\section*{Characteristics of an eroding profile}

\subsection*{Premises and conventions}

A solid occupies the region $z\le h(x,t)$, and its shape does not vary along $y$. The subscripts $x$, $t$ and $p$ denote derivatives. The derivation rests on five premises.

\begin{enumerate}
\item The solid is homogeneous, with $n$ atoms per unit volume.
\item A parallel ion beam travels along $-z$. Its flux $J$, counted per unit time and per unit area perpendicular to the beam, is constant in space and time.
\item Each ion removes on average $Y$ atoms at its point of impact. The yield $Y$ is a function of the angle of incidence and of no other variable, and it has two continuous derivatives.
\item The atoms of the solid stay at rest until they are sputtered, and they do not return. Reflected ions cause no further erosion, and implanted ions add no volume.
\item The height $h$ has continuous second derivatives in $x$ and $t$ during the time considered.
\end{enumerate}

The slope $p$ and the signed slope angle $\theta$ are defined by
\begin{equation}
p=h_x=\tan\theta,\qquad -\frac{\pi}{2}<\theta<\frac{\pi}{2},
\end{equation}
so that $\theta$ is positive where the surface rises towards $+x$. In components $(x,z)$, the unit tangent and the outward unit normal are
\begin{equation}\label{eq:frame}
\mathbf T=(\cos\theta,\ \sin\theta),\qquad \mathbf N=(-\sin\theta,\ \cos\theta).
\end{equation}
The angle between $\mathbf N$ and the direction to the source, $+z$, is $|\theta|$. This is the angle of incidence, so we write $Y(\theta)$ as an even function of the signed angle. A prime means $d/d\theta$, with $\theta$ in radians. Then $Y'$ is odd and $Y'(0)=0$. The ratio
\begin{equation}
v=\frac{J}{n}
\end{equation}
has the dimension of a speed and sets the scale of all velocities below.

\subsection*{Step 1. Count the atoms removed}

\begin{quote}
\textbf{Predict.} A tilted surface receives fewer ions per unit of its own area than a level one. Does a factor $\cos\theta$ therefore appear in $h_t$?
\end{quote}

Take the strip of surface between $x$ and $x+dx$, with length $L$ along $y$. Its area projected on the plane perpendicular to the beam is $L\,dx$, whatever its tilt. In a time $dt$ it intercepts $JL\,dx\,dt$ ions and loses $YJL\,dx\,dt$ atoms, which occupied the volume $vYL\,dx\,dt$. The same volume, expressed by the change in height, is $-h_t\,dt\,L\,dx$. Equating the two gives
\begin{equation}\label{eq:erosion}
h_t=-vY(\theta).
\end{equation}
No extra cosine appears. It enters when we ask for the speed $V$ at which the surface recedes along its normal, because a vertical displacement projects on $\mathbf N$ with the factor $\cos\theta$:
\begin{equation}\label{eq:normal}
V(\theta)=-h_t\cos\theta=vY(\theta)\cos\theta .
\end{equation}
To display the dependence on the slope, define
\begin{equation}\label{eq:HJ}
H(p)=vY(\arctan p),\qquad\text{so that}\qquad h_t+H(h_x)=0 .
\end{equation}
By premises 1 to 3, $H$ has no explicit dependence on $x$, $t$ or $h$.

\subsection*{Step 2. Find a path on which the slope is constant}

\begin{quote}
\textbf{Predict.} Equation~\eqref{eq:HJ} governs the height. Which operation turns it into an equation for the slope in which the height no longer appears?
\end{quote}

Differentiate with respect to $x$. Premise 5 allows the order of the derivatives to be exchanged, $h_{tx}=h_{xt}=p_t$, and the chain rule gives
\begin{equation}\label{eq:slope}
p_t+H_p(p)\,p_x=0 .
\end{equation}
Now let a marker travel over the surface with horizontal position $X(t)$. The slope beneath it changes at the rate
\begin{equation}\label{eq:along}
\frac{d}{dt}\,p\bigl(X(t),t\bigr)=p_t+\frac{dX}{dt}\,p_x=\left[\frac{dX}{dt}-H_p(p)\right]p_x ,
\end{equation}
where the second form uses Eq.~\eqref{eq:slope}.

\begin{quote}
\textbf{Predict.} How fast must the marker move to keep its slope? Express the answer through $Y'$, remembering that $H$ is differentiated with respect to $p$.
\end{quote}

The bracket in Eq.~\eqref{eq:along} vanishes if
\begin{equation}\label{eq:char}
\frac{dX}{dt}=H_p\bigl(p(X,t)\bigr).
\end{equation}
By premises 3 and 5 the right side is continuously differentiable in $X$. The existence and uniqueness theorem for ordinary differential equations then gives one such path through each starting point. This path is called a \emph{characteristic}, and $p$ is constant along it.

Where $p_x\ne0$, Eq.~\eqref{eq:along} also shows the converse: a marker that keeps its slope must obey Eq.~\eqref{eq:char}. On a straight part of the profile $p_x=0$, and any motion within that part keeps the slope. There we define the \emph{point of fixed slope} to be the marker that follows the characteristic.

From $p=\tan\theta$ we have $d\theta/dp=1/(1+p^2)=\cos^2\theta$, and therefore
\begin{equation}\label{eq:Hp}
H_p=vY'\,\frac{d\theta}{dp}=v\cos^2\theta\;Y'(\theta).
\end{equation}

\subsection*{Step 3. Follow the height of the point}

\begin{quote}
\textbf{Predict.} The surface sinks at the rate $vY$. Does the point of fixed slope sink at that rate too?
\end{quote}

The derivative $h_t$ is taken at fixed $x$, whereas the point also travels sideways along a sloping surface. Its height is $Z(t)=h(X(t),t)$, and the chain rule gives
\begin{equation}\label{eq:Zdot}
\frac{dZ}{dt}=h_t+h_x\frac{dX}{dt}=-H+pH_p .
\end{equation}
The first term is the erosion at fixed $x$. The second is the height gained or lost by moving along the slope, so the two rates differ wherever $pH_p\ne0$. Insert Eq.~\eqref{eq:Hp} and use $\tan\theta\cos^2\theta=\sin\theta\cos\theta$. The velocity $(u,w)$ of a point of fixed slope is then
\begin{equation}\label{eq:u}
u(\theta)=\frac{dX}{dt}=\frac{J}{n}\cos^2\theta\,\frac{dY}{d\theta},
\end{equation}
\begin{equation}\label{eq:w}
w(\theta)=\frac{dZ}{dt}=\frac{J}{n}\left[\sin\theta\cos\theta\,\frac{dY}{d\theta}-Y\right].
\end{equation}

\begin{quote}
\textbf{Predict.} What is the shape of the path in the $(x,z)$ plane?
\end{quote}

Both components are fixed by $\theta$, and $\theta$ is constant along the path. The velocity is therefore constant: \emph{a point of fixed slope moves uniformly on a straight line}. A point that starts at $(x_0,z_0)$ with slope angle $\theta$ is found at
\begin{equation}\label{eq:lines}
X=x_0+u(\theta)\,t,\qquad Z=z_0+w(\theta)\,t .
\end{equation}

\subsection*{Step 4. Rebuild the profile from its points}

We have shown that a solution carries its slopes along the lines \eqref{eq:lines}. To use the lines as a method of solution we need the converse, namely that the moved points form a surface which obeys Eq.~\eqref{eq:erosion}.

Let the initial profile $h_0(\xi)$ have two continuous derivatives, and label each point by its starting abscissa $\xi$. Write $p_0=dh_0/d\xi$ and $k_0=d^2h_0/d\xi^2$. The moved points are
\begin{equation}\label{eq:map}
X=\xi+H_p(p_0)\,t,\qquad Z=h_0(\xi)+\bigl[p_0H_p(p_0)-H(p_0)\bigr]t .
\end{equation}

\begin{quote}
\textbf{Predict.} Neighbouring points move with different velocities. Does the curve through them have the slope $p_0$ that each point is supposed to carry? Differentiate both coordinates with respect to $\xi$.
\end{quote}

For the abscissa we obtain
\begin{equation}\label{eq:D}
\frac{\partial X}{\partial\xi}=1+H_{pp}(p_0)\,k_0\,t\equiv D .
\end{equation}
For the height we use $d(pH_p-H)/dp=H_p+pH_{pp}-H_p=pH_{pp}$, which gives
\begin{equation}
\frac{\partial Z}{\partial\xi}=p_0+p_0H_{pp}(p_0)\,k_0\,t=p_0D .
\end{equation}
At $t=0$, $D=1$. As long as $D>0$ at every point, $X$ increases with $\xi$, the relation between them can be inverted, and the curve is the graph of a function $h(x,t)$. Its slope is the ratio of the two derivatives, $h_x=p_0D/D=p_0$, as required.

Next differentiate the identity $Z=h(X,t)$ with respect to time at fixed $\xi$:
\begin{equation}
p_0H_p-H=h_t+p_0H_p .
\end{equation}
The terms $p_0H_p$ cancel and leave $h_t=-H(h_x)$. The moved points thus solve the erosion equation with the given initial profile. By Steps 2 and 3, any solution that satisfies premise 5 coincides with this one on the region covered by the lines.

\subsection*{Step 5. Interpret and check the velocity}

\begin{quote}
\textbf{Predict.} The point must stay on the receding surface. What does this demand of its velocity component along $\mathbf N$?
\end{quote}

That component must be $-V$. Projecting Eqs.~\eqref{eq:u} and \eqref{eq:w} on the vectors \eqref{eq:frame} gives
\begin{align}
-u\sin\theta+w\cos\theta&=-vY\cos\theta=-V,\\
u\cos\theta+w\sin\theta&=v\,(Y'\cos\theta-Y\sin\theta)=V' .
\end{align}
In the first line the terms in $Y'$ cancel. In the second they combine through $\cos^2\theta+\sin^2\theta=1$. Hence
\begin{equation}\label{eq:vector}
(u,w)=-V\,\mathbf N+V'\,\mathbf T .
\end{equation}
The normal part is the erosion. The tangential part is the drift of the place at which a given slope is found; by premise 4 it transports no atoms.

Three special cases follow. At a stationary point of the yield, $Y'=0$, the point moves straight down at the speed $vY$; this includes a level surface. If $Y$ is constant, all points share that velocity and the profile sinks without changing shape. If $Y=Y_0/\cos\theta$ with constant $Y_0$, then $V=vY_0$ and $V'=0$, and each point moves along its inward normal.

\begin{quote}
\textbf{Predict.} Two straight faces with slopes $p_1$ and $p_2$ meet at a corner. If each face erodes according to Eq.~\eqref{eq:HJ}, how does their intersection move, and what happens as $p_2\to p_1$?
\end{quote}

The faces are $z=p_ix+b_i-H(p_i)\,t$ for $i=1,2$, with constant intercepts $b_i$. Equating the two heights and differentiating in time gives the horizontal velocity of the intersection. Substituting it in either face gives the vertical one:
\begin{equation}
\frac{dx}{dt}=\frac{H(p_2)-H(p_1)}{p_2-p_1},\qquad
\frac{dz}{dt}=p_1\frac{dx}{dt}-H(p_1).
\end{equation}
As $p_2\to p_1=p$, these tend to $H_p$ and $pH_p-H$, in agreement with Eqs.~\eqref{eq:char} and \eqref{eq:Zdot}. A point of fixed slope therefore moves like the intersection of two neighbouring tangents.

\subsection*{Step 6. Find how long the construction holds}

\begin{quote}
\textbf{Predict.} The slope is constant along a characteristic. Is the curvature constant too? Consider what happens when neighbouring points approach each other and $D$ falls towards zero.
\end{quote}

Differentiating $h_x=p_0(\xi)$ with respect to $x$ and using Eq.~\eqref{eq:D} gives $h_{xx}=k_0/D$. Where $k_0\ne0$, define the signed radius of curvature
\begin{equation}
\rho=-\frac{1}{h_{xx}\cos^3\theta}=-\frac{D}{k_0\cos^3\theta},
\end{equation}
which is positive on a crest and negative in a hollow. To evaluate $D$, differentiate Eq.~\eqref{eq:Hp} once more:
\begin{equation}\label{eq:G}
H_{pp}=v\cos^2\theta\,\bigl(\cos^2\theta\;Y'\bigr)'=v\cos^3\theta\;G(\theta),\qquad
G=Y''\cos\theta-2Y'\sin\theta .
\end{equation}
With the initial radius $\rho_0=-1/(k_0\cos^3\theta)$, the last two equations and Eq.~\eqref{eq:D} give
\begin{equation}\label{eq:rho}
\rho=\rho_0-vG(\theta)\,t,\qquad D=\frac{\rho}{\rho_0}.
\end{equation}
The radius of curvature changes linearly in time. A crest sharpens where $G>0$ and flattens where $G<0$; a hollow does the reverse. For $Y=Y_0/\cos\theta$ one finds $G=Y_0$, so that a circular crest shrinks at the normal speed $vY_0$, in agreement with Step 5.

On straight parts $D$ remains 1. On curved parts it reaches zero at a positive time if $\rho_0G>0$. The condition $D>0$ of Step 4 therefore holds for $0\le t<t_*$, where
\begin{equation}\label{eq:tstar}
t_*=\inf_{\rho_0G>0}\ \frac{\rho_0}{vG(\theta)} ,
\end{equation}
and $t_*$ is infinite if no point has $\rho_0G>0$. At a point where the infimum is attained, the curvature grows without bound as $t\to t_*$, and premise 5 ceases to hold. The range of validity of the construction is thus premises 1 to 4 together with $t<t_*$.

\subsection*{Illustration: a line shoulder during ion milling}

We represent the shoulder of a gold line by a model metal. Its parameters are assumed, and the results belong to the model, not to gold itself. Take an assumed density $n=60$~nm$^{-3}$, an assumed flux $J=50$~nm$^{-2}$\,s$^{-1}$, and the assumed yield
\begin{equation}\label{eq:model}
Y(\theta)=Y_0\cos\theta\,(1+2\sin^2\theta),\qquad Y_0=2 .
\end{equation}
Then $v=0.833$~nm/s, and a level surface sinks at $a=vY_0=1.67$~nm/s.

The flat top of the line lies at $z=0$ for $x\ge0$. Its left shoulder is a circular arc of assumed radius $R=150$~nm,
\begin{equation}
x_0=-R\sin\theta,\qquad z_0=-R\,(1-\cos\theta),\qquad 0\le\theta\le\theta_w ,
\end{equation}
on which $dz_0/dx_0=\tan\theta$ and $\rho_0=R$. The arc joins a straight wall at the assumed angle $\theta_w=60^\circ=\pi/3$. In the model, the top and the wall extend without end.

The curvature jumps at the two ends of the arc, so we apply the construction to the three pieces separately. At each junction the adjoining pieces have the same $\theta$ and hence the same velocity. They stay joined with a common tangent, and the assembled profile obeys Eq.~\eqref{eq:erosion} with a continuous slope.

\begin{quote}
\textbf{Predict.} Differentiate the yield. Which points of the arc move straight down, which move into the line ($+x$), and which move outwards?
\end{quote}

The derivatives of Eq.~\eqref{eq:model} are
\begin{equation}
Y'=3Y_0\sin\theta\cos2\theta,\qquad Y''=3Y_0\cos\theta\,(1-6\sin^2\theta).
\end{equation}
The yield rises from $Y_0$ at $\theta=0$ to its maximum $\sqrt2\,Y_0$ at $\theta=\pi/4$ and then falls. Substitution in Eqs.~\eqref{eq:u}, \eqref{eq:w} and \eqref{eq:rho}, with $\cos2\theta=1-2\sin^2\theta$, gives
\begin{align}
u&=3a\sin\theta\cos^2\theta\cos2\theta,\label{eq:um}\\
w&=-a\cos\theta\,(1-\sin^2\theta+6\sin^4\theta),\label{eq:wm}\\
\rho&=R-3a\,t\,g(\theta),\qquad g=1-9\sin^2\theta+10\sin^4\theta .
\end{align}
The points with $\theta=0$ and $\theta=\pi/4$ move straight down. Those between them move into the line, and those steeper than $\pi/4$ move outwards.

\begin{quote}
\textbf{Predict.} Where does the radius of curvature first reach zero: at the angle of maximum yield, or elsewhere?
\end{quote}

On the arc $\sin^2\theta\le3/4$, so $g-1=\sin^2\theta\,(10\sin^2\theta-9)$ is negative for $\theta>0$. The largest value of $g$ is therefore $g(0)=1$. The radius first vanishes where the arc meets the flat top, at the time
\begin{equation}
t_*=\frac{R}{3a}=30\ \text{s}.
\end{equation}
By then the top has sunk by $at_*=R/3=50$~nm, a depth independent of $J$, $n$ and $Y_0$.

For a milling time of $t=24$~s, which is shorter than $t_*$, Eqs.~\eqref{eq:lines} and \eqref{eq:rho} give the following points of the shoulder.

\begin{center}
\begin{tabular}{crrrrr}
\hline
$\theta$ & $u$ (nm/s) & $w$ (nm/s) & $X$ (nm) & $Z$ (nm) & $\rho$ (nm)\\
\hline
$0$ & $0$ & $-1.67$ & $0$ & $-40.0$ & $30.0$\\
$\pi/12$ & $1.05$ & $-1.55$ & $-13.7$ & $-42.2$ & $97.0$\\
$\pi/6$ & $0.94$ & $-1.62$ & $-52.5$ & $-59.1$ & $225.0$\\
$\pi/4$ & $0$ & $-2.36$ & $-106.1$ & $-100.5$ & $270.0$\\
$\pi/3$ & $-0.54$ & $-3.02$ & $-142.9$ & $-147.5$ & $165.0$\\
\hline
\end{tabular}
\end{center}

The function $g$ has one zero on the arc, at $\sin^2\theta=(9-\sqrt{41})/20$, that is, at $\theta=21.1^\circ$. The shoulder sharpens at smaller angles and flattens at larger ones. At the angle of maximum yield $g=-1$, and the radius has grown from 150~nm to 270~nm, while at the top it has fallen to 30~nm.

\begin{quote}
\textbf{Predict.} The point at $\theta=\pi/3$ moves outwards. Does the wall advance outwards with it?
\end{quote}

Follow the wall at a fixed height. Setting $dh=h_x\,dx+h_t\,dt=0$ gives
\begin{equation}
\left.\frac{dx}{dt}\right|_{z}=-\frac{h_t}{h_x}=\frac{vY(\theta_w)}{\tan\theta_w}=1.20\ \text{nm/s}.
\end{equation}
This is positive, so the wall recedes into the line. The point of fixed slope has $u=-0.541$~nm/s because it also slides down the receding wall, through the tangential term of Eq.~\eqref{eq:vector}.

\begin{quote}
\textbf{Predict.} What do the straight lines give if they are continued beyond $t_*$?
\end{quote}

Expanding Eq.~\eqref{eq:lines} for small $\theta$, with the velocities \eqref{eq:um} and \eqref{eq:wm}, gives
\begin{equation}
X=(3at-R)\,\theta+O(\theta^3),\qquad Z=-at+\tfrac12(3at-R)\,\theta^2+O(\theta^4).
\end{equation}
For $t>t_*$ the factor $3at-R$ is positive. Points of the arc with small $\theta$ then lie at $X>0$ and above the flat top, which occupies that range of $x$ at the height $-at$. The construction assigns more than one height to the same $x$, so it describes the model shoulder as a single-valued profile up to $t_*=30$~s and no further.

The shoulder sharpens where it meets the flat top at $x=0$ and flattens on its steeper part, while the top sinks and the wall recedes into the line without changing its slope. The curves show the profile $h(x,t)$ at four times from $t=0$ to $t_*$, for $R=150$~nm, $\theta_w=60^\circ$ and $a=1.67$~nm/s. The marks are the five points of fixed slope listed in the table for $t=24$~s.

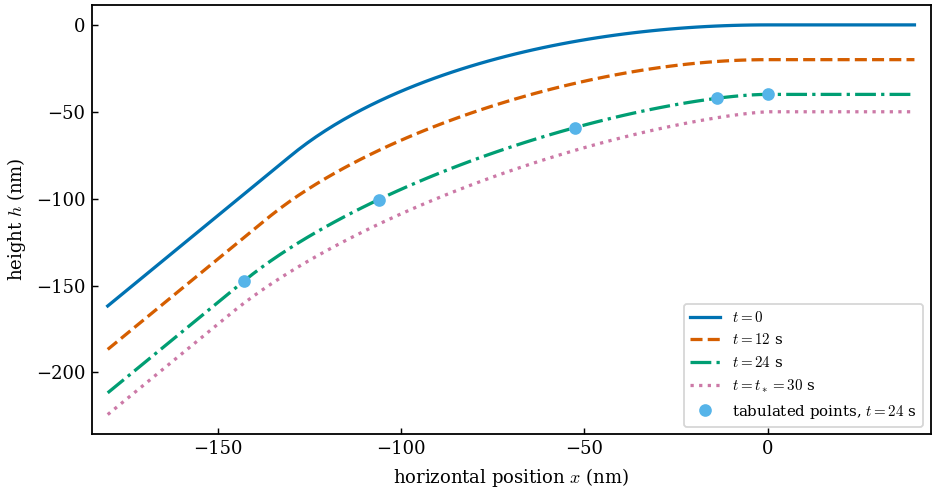

